## The Heisenberg equation of the interacting Schrödinger field

### Premises and conventions

Consider identical non-relativistic particles of mass $m$, all in one internal state, so that the field carries no spin index. They move in a real, time-independent external potential $V(\mathbf r)$ and interact in pairs through a potential $v(\mathbf r-\mathbf r')$. We take $v$ to be real, bounded and even, $v(-\mathbf s)=v(\mathbf s)$; evenness states that the energy of a pair is unchanged when its two members are exchanged. Space is three-dimensional, and the boundary conditions are such that the one-particle Hamiltonian

$$
h_{\mathbf r}=-\frac{\hbar^2}{2m}\nabla_{\mathbf r}^2+V(\mathbf r) \tag{1}
$$

is Hermitian.

To treat both statistics together, define

$$
[A,B]_\zeta=AB-\zeta BA ,
$$

with $\zeta=+1$ for bosons and $\zeta=-1$ for fermions, so that $\zeta^2=1$. A bracket without a subscript is the ordinary commutator, whatever the statistics. The field operator $\hat\psi(\mathbf r)$ annihilates a particle at $\mathbf r$, its adjoint creates one, and they obey

$$
[\hat\psi(\mathbf r),\hat\psi^\dagger(\mathbf r')]_\zeta=\delta(\mathbf r-\mathbf r'),\qquad
[\hat\psi(\mathbf r),\hat\psi(\mathbf r')]_\zeta=[\hat\psi^\dagger(\mathbf r),\hat\psi^\dagger(\mathbf r')]_\zeta=0 . \tag{2}
$$

These are relations between operator-valued distributions: they are understood after integration with smooth test functions, and they may be differentiated in that sense. The vacuum satisfies $\hat\psi(\mathbf r)|0\rangle=0$ for every $\mathbf r$. The density operator is $\hat\rho(\mathbf r)=\hat\psi^\dagger(\mathbf r)\hat\psi(\mathbf r)$.

The Hamiltonian is $\hat H=\hat H_1+\hat H_2$, with

$$
\hat H_1=\int d^3x\;\hat\psi^\dagger(\mathbf x)\,h_{\mathbf x}\hat\psi(\mathbf x), \tag{3}
$$

$$
\hat H_2=\frac12\int d^3x\int d^3y\;v(\mathbf x-\mathbf y)\,
\hat\psi^\dagger(\mathbf x)\hat\psi^\dagger(\mathbf y)\hat\psi(\mathbf y)\hat\psi(\mathbf x). \tag{4}
$$

Both terms are normal ordered, with creation operators to the left of annihilation operators, so $\hat H|0\rangle=0$. The sequence of arguments $\mathbf x,\mathbf y,\mathbf y,\mathbf x$ in (4) is part of the definition: by (2), exchanging the last two operators multiplies the integrand by $\zeta$.

### The Heisenberg picture

The time-dependent field is defined by

$$
\hat\psi(\mathbf r,t)=e^{i\hat Ht/\hbar}\,\hat\psi(\mathbf r)\,e^{-i\hat Ht/\hbar}.
$$

Differentiating the two exponentials gives

$$
i\hbar\,\partial_t\hat\psi(\mathbf r,t)=[\hat\psi(\mathbf r,t),\hat H]
=e^{i\hat Ht/\hbar}\,[\hat\psi(\mathbf r),\hat H]\,e^{-i\hat Ht/\hbar}. \tag{5}
$$

The algebra (2) was not used in this step, so the bracket in (5) is the ordinary commutator for fermions as well as for bosons.

A unitary transformation maps a product of operators to the product of the transformed operators and leaves numbers unchanged. Hence (2) holds for fields at any common time $t$. It also suffices to evaluate $[\hat\psi(\mathbf r),\hat H]$ at $t=0$: the transformation in (5) then attaches the argument $t$ to every field in the result.

### Commutators from the field algebra

Equation (5) calls for a commutator, while (2) supplies $\zeta$-brackets. The two are connected by the identity

$$
[A,BC]=[A,B]_\zeta\,C+\zeta B\,[A,C]_\zeta . \tag{6}
$$

To prove it, expand the right side:

$$
ABC-\zeta BAC+\zeta BAC-\zeta^2BCA=ABC-BCA .
$$

The proof uses nothing about $\zeta$ except $\zeta^2=1$. With $\zeta=+1$, (6) is therefore the product rule $[A,BC]=[A,B]C+B[A,C]$, valid for any operators.

Set $A=\hat\psi(\mathbf r)$ and take for $BC$ the three kinds of pair that occur in the Hamiltonian. Equations (2) and (6) give

$$
[\hat\psi(\mathbf r),\hat\psi^\dagger(\mathbf x)\hat\psi(\mathbf y)]=\delta(\mathbf r-\mathbf x)\,\hat\psi(\mathbf y), \tag{7}
$$

$$
[\hat\psi(\mathbf r),\hat\psi^\dagger(\mathbf x)\hat\psi^\dagger(\mathbf y)]
=\delta(\mathbf r-\mathbf x)\,\hat\psi^\dagger(\mathbf y)+\zeta\,\delta(\mathbf r-\mathbf y)\,\hat\psi^\dagger(\mathbf x), \tag{8}
$$

$$
[\hat\psi(\mathbf r),\hat\psi(\mathbf y)\hat\psi(\mathbf x)]=0 . \tag{9}
$$

Of these three, (8) alone depends on the statistics.

**The one-body term.** Apply $h_{\mathbf y}$ to both sides of (7). It acts on the argument of the annihilation operator and leaves the delta function untouched. Setting $\mathbf y=\mathbf x$ afterwards and integrating over $\mathbf x$ gives

$$
[\hat\psi(\mathbf r),\hat H_1]=\int d^3x\;\delta(\mathbf r-\mathbf x)\,h_{\mathbf x}\hat\psi(\mathbf x)=h_{\mathbf r}\hat\psi(\mathbf r). \tag{10}
$$

**The two-body term.** Split the four operators in (4) into a creation pair and an annihilation pair, and use the product rule. By (9) the annihilation pair commutes with $\hat\psi(\mathbf r)$, so the whole contribution comes from (8):

$$
\begin{aligned}
[\hat\psi(\mathbf r),\hat\psi^\dagger(\mathbf x)\hat\psi^\dagger(\mathbf y)\hat\psi(\mathbf y)\hat\psi(\mathbf x)]
={}&\delta(\mathbf r-\mathbf x)\,\hat\psi^\dagger(\mathbf y)\hat\psi(\mathbf y)\hat\psi(\mathbf r)\\
&+\zeta\,\delta(\mathbf r-\mathbf y)\,\hat\psi^\dagger(\mathbf x)\hat\psi(\mathbf r)\hat\psi(\mathbf x).
\end{aligned}
$$

In each term the delta function has been used to replace one argument by $\mathbf r$. The first term already has the form of a density times $\hat\psi(\mathbf r)$. The second takes that form after the exchange $\hat\psi(\mathbf r)\hat\psi(\mathbf x)=\zeta\,\hat\psi(\mathbf x)\hat\psi(\mathbf r)$, which supplies a second factor $\zeta$. Since $\zeta^2=1$, the commutator equals

$$
\delta(\mathbf r-\mathbf x)\,\hat\rho(\mathbf y)\hat\psi(\mathbf r)+\delta(\mathbf r-\mathbf y)\,\hat\rho(\mathbf x)\hat\psi(\mathbf r),
$$

and the statistics has dropped out. Multiply by $\tfrac12v(\mathbf x-\mathbf y)$, integrate over the delta functions, and call the remaining variable $\mathbf r'$ in both terms:

$$
[\hat\psi(\mathbf r),\hat H_2]=\frac12\int d^3r'\,\big[v(\mathbf r-\mathbf r')+v(\mathbf r'-\mathbf r)\big]\,\hat\rho(\mathbf r')\hat\psi(\mathbf r).
$$

Because $v$ is even, the two terms are equal and their sum cancels the factor $\tfrac12$. Thus

$$
[\hat\psi(\mathbf r),\hat H_2]=\hat U(\mathbf r)\hat\psi(\mathbf r),\qquad
\hat U(\mathbf r)=\int d^3r'\;v(\mathbf r-\mathbf r')\,\hat\rho(\mathbf r'). \tag{11}
$$

The operator $\hat U(\mathbf r)$ is the potential energy at $\mathbf r$ produced by the density of particles. It is Hermitian, since $v$ is real and $\hat\rho$ is Hermitian.

### The equation of motion

Inserting (10) and (11) into (5) gives the Heisenberg equation of the interacting field:

$$
\boxed{\;i\hbar\,\partial_t\hat\psi(\mathbf r,t)=\left[-\frac{\hbar^2\nabla^2}{2m}+V(\mathbf r)
+\int d^3r'\;\hat\psi^\dagger(\mathbf r',t)\,v(\mathbf r-\mathbf r')\,\hat\psi(\mathbf r',t)\right]\hat\psi(\mathbf r,t)\;} \tag{12}
$$

It follows from (1)–(4) without approximation and has the same form for bosons and fermions. The statistics is carried by the equal-time algebra (2) that its solutions obey.

The order of the factors in (12) matters. Multiplying (7) at $\mathbf y=\mathbf x$ by the pair potential and integrating over $\mathbf x$ gives

$$
\hat\psi(\mathbf r')\,\hat U(\mathbf r)=\big[\hat U(\mathbf r)+v(\mathbf r-\mathbf r')\big]\hat\psi(\mathbf r'). \tag{13}
$$

At $\mathbf r'=\mathbf r$ this shows that writing $\hat\psi\hat U$ in place of $\hat U\hat\psi$ would add the term $v(\mathbf 0)\hat\psi$, an interaction of a particle with itself. In the order of (12), $\hat\psi(\mathbf r)$ first removes a particle, and $\hat U(\mathbf r)$ then measures the potential of those that remain.

### Recovering the many-particle Schrödinger equation

Equation (12) is nonlinear in the field, yet it implies a linear equation for wave functions. For a Heisenberg state $|\Phi\rangle$ of $N$ particles, define

$$
\Psi(\mathbf r_1,\dots,\mathbf r_N,t)=\frac{1}{\sqrt{N!}}\,\langle0|\hat\psi(\mathbf r_N,t)\cdots\hat\psi(\mathbf r_1,t)|\Phi\rangle .
$$

By (2), $\Psi$ is multiplied by $\zeta$ when two arguments are exchanged. Differentiate it with respect to time and use (12) for each factor. The factor with argument $\mathbf r_j$ contributes $h_{\mathbf r_j}\Psi$, together with a term in which $\hat U(\mathbf r_j,t)$ stands immediately to the left of $\hat\psi(\mathbf r_j,t)$.

Move this $\hat U$ to the far left by means of (13). Each field that it passes has an index $k>j$ and leaves behind a term $v(\mathbf r_j-\mathbf r_k)\Psi$. At the far left it gives zero, because $\langle0|\hat\psi^\dagger=0$ at $t=0$ and the vacuum is stationary. Summing over $j$,

$$
i\hbar\,\partial_t\Psi=\Big[\sum_{j=1}^N h_{\mathbf r_j}+\sum_{j<k}v(\mathbf r_j-\mathbf r_k)\Big]\Psi . \tag{14}
$$

Each pair appears once and no particle acts on itself, which confirms the factor $\tfrac12$ and the ordering in (4). The single operator equation (12) contains the Schrödinger equation for every $N$.

### Replacing the field by a complex function

Take the expectation value of (12) in a normalised state and write $\phi(\mathbf r,t)=\langle\hat\psi(\mathbf r,t)\rangle$:

$$
i\hbar\,\partial_t\phi(\mathbf r,t)=h_{\mathbf r}\phi(\mathbf r,t)
+\int d^3r'\;v(\mathbf r-\mathbf r')\,\big\langle\hat\psi^\dagger(\mathbf r',t)\hat\psi(\mathbf r',t)\hat\psi(\mathbf r,t)\big\rangle . \tag{15}
$$

This is not a closed equation for $\phi$, since it contains the average of three fields. That average is fixed by $\phi$ in an eigenstate of the annihilation operators, $\hat\psi(\mathbf r)|\phi\rangle=\phi(\mathbf r)|\phi\rangle$ for all $\mathbf r$.

Here the two statistics part. For fermions, applying the anticommutator of two annihilation operators to such a state gives $2\phi(\mathbf r)\phi(\mathbf r')=0$ for all $\mathbf r$ and $\mathbf r'$, so a complex eigenvalue $\phi$ must vanish. For bosons, any square-integrable $\phi$ defines the coherent state

$$
|\phi\rangle=e^{-\bar N/2}\,e^{\hat A^\dagger}|0\rangle,\qquad
\hat A^\dagger=\int d^3r\;\phi(\mathbf r)\hat\psi^\dagger(\mathbf r),\qquad
\bar N=\int d^3r\,|\phi|^2 .
$$

The commutator $[\hat\psi(\mathbf r),\hat A^\dagger]=\phi(\mathbf r)$ is a number, so $[\hat\psi(\mathbf r),e^{\hat A^\dagger}]=\phi(\mathbf r)e^{\hat A^\dagger}$, and acting on the vacuum proves the eigenvalue equation. The prefactor normalises the state because $[\hat A,\hat A^\dagger]=\bar N$. The mean density is $n=|\phi|^2$, and $\bar N$ is the mean particle number.

From here on the particles are bosons. The product in (15) is normal ordered, so in a coherent state the annihilation operators act to the right and the creation operator to the left, giving

$$
\big\langle\hat\psi^\dagger(\mathbf r')\hat\psi(\mathbf r')\hat\psi(\mathbf r)\big\rangle=|\phi(\mathbf r')|^2\,\phi(\mathbf r). \tag{16}
$$

We now add the **mean-field premise**: the state is coherent initially, and the factorisation (16) is retained at later times. This is the meaning of replacing $\hat\psi$ by a c-number. Equation (15) becomes the time-dependent Hartree equation,

$$
i\hbar\,\partial_t\phi(\mathbf r,t)=\Big[h_{\mathbf r}+\int d^3r'\;v(\mathbf r-\mathbf r')\,|\phi(\mathbf r',t)|^2\Big]\phi(\mathbf r,t). \tag{17}
$$

A one-mode model shows that the premise is an additional one. Take a single boson mode with $[\hat c,\hat c^\dagger]=1$ and $\hat H=\tfrac12u\,\hat c^\dagger\hat c^\dagger\hat c\hat c$, where $u$ is a real constant. The steps leading to (11) give $i\hbar\,\partial_t\hat c=u\,\hat c^\dagger\hat c\,\hat c$. Since $\hat c^\dagger\hat c$ commutes with $\hat H$, the solution is $\hat c(t)=e^{-i\theta\hat c^\dagger\hat c}\,\hat c(0)$ with $\theta=ut/\hbar$. A coherent state with eigenvalue $\alpha$ contains $k$ particles with probability $e^{-\bar N}\bar N^k/k!$, where $\bar N=|\alpha|^2$. Therefore

$$
\langle\hat c(t)\rangle=\alpha\,e^{-\bar N}\sum_{k=0}^\infty\frac{\bar N^k}{k!}e^{-ik\theta}
=\alpha\exp\!\big[\bar N(e^{-i\theta}-1)\big]. \tag{18}
$$

The c-number equation $i\hbar\,\partial_t\alpha=u|\alpha|^2\alpha$ gives $\alpha e^{-i\bar N\theta}$ instead. The two exponents differ by $\bar N(e^{-i\theta}-1+i\theta)$, whose modulus is at most $\bar N\theta^2/2=(\bar N\theta)^2/2\bar N$. In this model the c-number solution is thus the limit of the operator solution as $\bar N\to\infty$ at a fixed accumulated phase $\bar N\theta$.

### The contact interaction and the scattering length

Let $v$ now be non-negative, spherically symmetric and zero beyond a range $b$. Define

$$
g=\int d^3s\;v(s),\qquad \overline{s^2}=\frac1g\int d^3s\;s^2\,v(s).
$$

Expand the density in the interaction term of (17) about $\mathbf r$. The term linear in $\mathbf s$ vanishes by symmetry, and the angular average of $s_is_j$ is $s^2\delta_{ij}/3$, so

$$
\int d^3s\;v(s)\,n(\mathbf r-\mathbf s)=g\Big[n(\mathbf r)+\frac{\overline{s^2}}{6}\nabla^2n(\mathbf r)+\cdots\Big]. \tag{19}
$$

If $n$ varies on a length $\ell$, the second term is of relative order $b^2/\ell^2$. The **short-range premise** is $b\ll\ell$, with the first term alone kept. It is equivalent to setting $v(\mathbf s)=g\,\delta(\mathbf s)$ in (17).

To relate $g$ to two-body scattering, take (14) with $N=2$ and $V=0$. The relative motion has reduced mass $m/2$, and its spherically symmetric solution $\chi$ at zero energy obeys

$$
\frac{\hbar^2}{m}\nabla^2\chi=v\,\chi . \tag{20}
$$

For $s>b$ this is Laplace's equation. We normalise the solution there as $\chi=1-a/s$, which defines the scattering length $a$. Integrate (20) over a sphere of radius greater than $b$. By Gauss's theorem the integral of $\nabla^2\chi$ is the flux $4\pi s^2\,d\chi/ds=4\pi a$, so

$$
\frac{4\pi\hbar^2a}{m}=\int d^3s\;v(s)\,\chi(s). \tag{21}
$$

Without interaction $\chi=1$. The **Born premise** is that $v$ is weak enough to be kept to first order in (21). We may then put $\chi=1$ on the right and obtain

$$
g=\frac{4\pi\hbar^2a}{m}. \tag{22}
$$

The condition for this step can be worked out for a soft sphere, with $v=v_0$ for $s<b$. It has $g=4\pi b^3v_0/3$ and $\overline{s^2}=3b^2/5$. With $\kappa^2=mv_0/\hbar^2$, the regular solution of (20) inside the sphere is $s\chi\propto\sinh\kappa s$, while outside $s\chi=s-a$. Matching the logarithmic derivatives at $s=b$ gives $b-a=\tanh(\kappa b)/\kappa$, that is,

$$
a=b\Big(1-\frac{\tanh\kappa b}{\kappa b}\Big),\qquad (\kappa b)^2=\frac{3a_{\mathrm B}}{b},\qquad a_{\mathrm B}=\frac{mg}{4\pi\hbar^2}. \tag{23}
$$

The series $\tanh x=x-x^3/3+2x^5/15-\cdots$ turns this into

$$
a=a_{\mathrm B}\Big(1-\frac65\,\frac{a_{\mathrm B}}{b}+\cdots\Big).
$$

For the soft sphere, (22) therefore holds to leading order in $a_{\mathrm B}/b$. Equation (23) also gives $0<a<b$, so shrinking $b$ to zero at fixed $g$ would send $a$ to zero. For the soft sphere, the Born and short-range premises together read $a\ll b\ll\ell$.

Inserting the first term of (19) and the coupling (22) into (17) gives the **Gross–Pitaevskii equation**:

$$
\boxed{\;i\hbar\,\partial_t\phi=\Big[-\frac{\hbar^2\nabla^2}{2m}+V(\mathbf r)+\frac{4\pi\hbar^2a}{m}\,|\phi|^2\Big]\phi\;} \tag{24}
$$

As derived here, it rests on Bose statistics and on the mean-field, short-range and Born premises, none of which was needed for (12).

### Illustration: a rubidium-87 condensate at a wall

Take a model condensate of bosons with the mass of a $^{87}\mathrm{Rb}$ atom, 86.909 amu, an assumed scattering length of 5.3 nm and an assumed bulk density $n_0$ of 1.0 × 10¹³ cm⁻³. The results below are those of this model. The gas fills the half-space $z>0$, where $V=0$, and an impenetrable wall imposes $\phi=0$ at $z=0$.

Seek a stationary solution $\phi=\sqrt{n_0}\,f(z)\,e^{-i\mu t/\hbar}$ with real $f$, where $f(0)=0$ and $f\to1$ far from the wall. In the bulk the kinetic term vanishes, and (24) fixes the chemical potential as $\mu=gn_0$. Dividing (24) by $\mu$ then gives

$$
-\xi^2f''+f^3-f=0,\qquad \xi=\frac{\hbar}{\sqrt{2m\mu}}=\frac{1}{\sqrt{8\pi n_0a}}, \tag{25}
$$

which defines the healing length $\xi$. Multiply by $f'$ and integrate once, fixing the constant by $f\to1$ and $f'\to0$. The result is $2\xi^2f'^2=(1-f^2)^2$. The rising branch, $f'=(1-f^2)/(\sqrt2\,\xi)$, integrates to

$$
f(z)=\tanh\frac{z}{\sqrt2\,\xi},\qquad n(z)=n_0\tanh^2\frac{z}{\sqrt2\,\xi}. \tag{26}
$$

The density reaches half its bulk value at $z_{1/2}=\sqrt2\,\xi\,\operatorname{artanh}(1/\sqrt2)$. The number of atoms missing per unit area of wall, relative to a uniform gas, is $\int_0^\infty(n_0-n)\,dz=\sqrt2\,\xi n_0$.

| Quantity | Formula | Value |
|---|---|---|
| Coupling constant | $g=4\pi\hbar^2a/m$ | 5.13 × 10⁻⁵¹ J m³ |
| Chemical potential | $\mu=gn_0$ | 5.13 × 10⁻³² J |
| Frequency of the phase rotation | $\mu/2\pi\hbar$ | 77.5 Hz |
| Healing length | $\xi$ | 866 nm |
| Distance to half density | $z_{1/2}$ | 1080 nm |
| Missing atoms per area | $\sqrt2\,\xi n_0$ | 1.23 × 10⁹ cm⁻² |

To test the Born and short-range premises, represent this $g$ by a soft sphere with an assumed range $b$ of 100 nm. Then $\kappa b$ is 0.399, and (23) gives a scattering length of 4.98 nm, which lies 6.0 % below the first-order value of 5.3 nm.

The exact scattering length (23) of the soft sphere is compared below with its two-term series and with the Born value $a_{\mathrm B}$, as the range $b$ is varied at fixed $g$, so that $a_{\mathrm B}$ stays at 5.3 nm. The exact length lies below $a_{\mathrm B}$ and approaches it for $b\gg a_{\mathrm B}$. At the assumed range of 100 nm the second term of the series accounts for nearly all of the difference, but both approximations fail as $b$ shrinks towards $a_{\mathrm B}$.

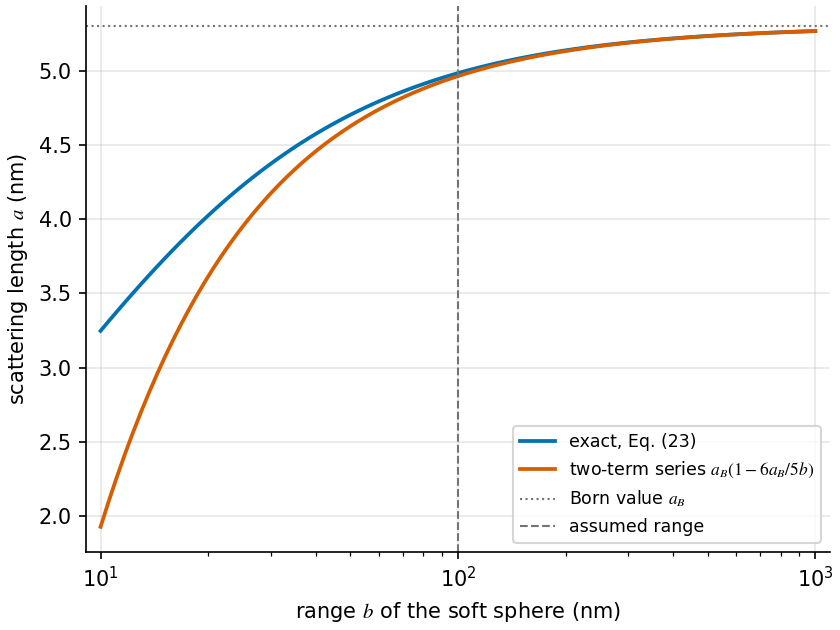

For the short-range premise, continue the density (26) by zero to $z<0$. It then has a continuous first derivative, and for $z>0$ its second derivative is $(n_0/\xi^2)(1-f^2)(1-3f^2)$, of modulus at most $n_0/\xi^2$. By Taylor's theorem, $n(z-s_z)$ differs from its linear approximation by at most $n_0s_z^2/2\xi^2$. The mean of $s_z^2$ over the soft sphere is $b^2/5$, so

$$
\Big|\int d^3s\;v(s)\,n(z-s_z)-g\,n(z)\Big|\le\frac{b^2}{10\,\xi^2}\,\mu .
$$

On the profile (26), the contact term of the Gross–Pitaevskii equation thus reproduces the Hartree potential of the soft sphere to within 0.13 % of $\mu$ at every distance from the wall.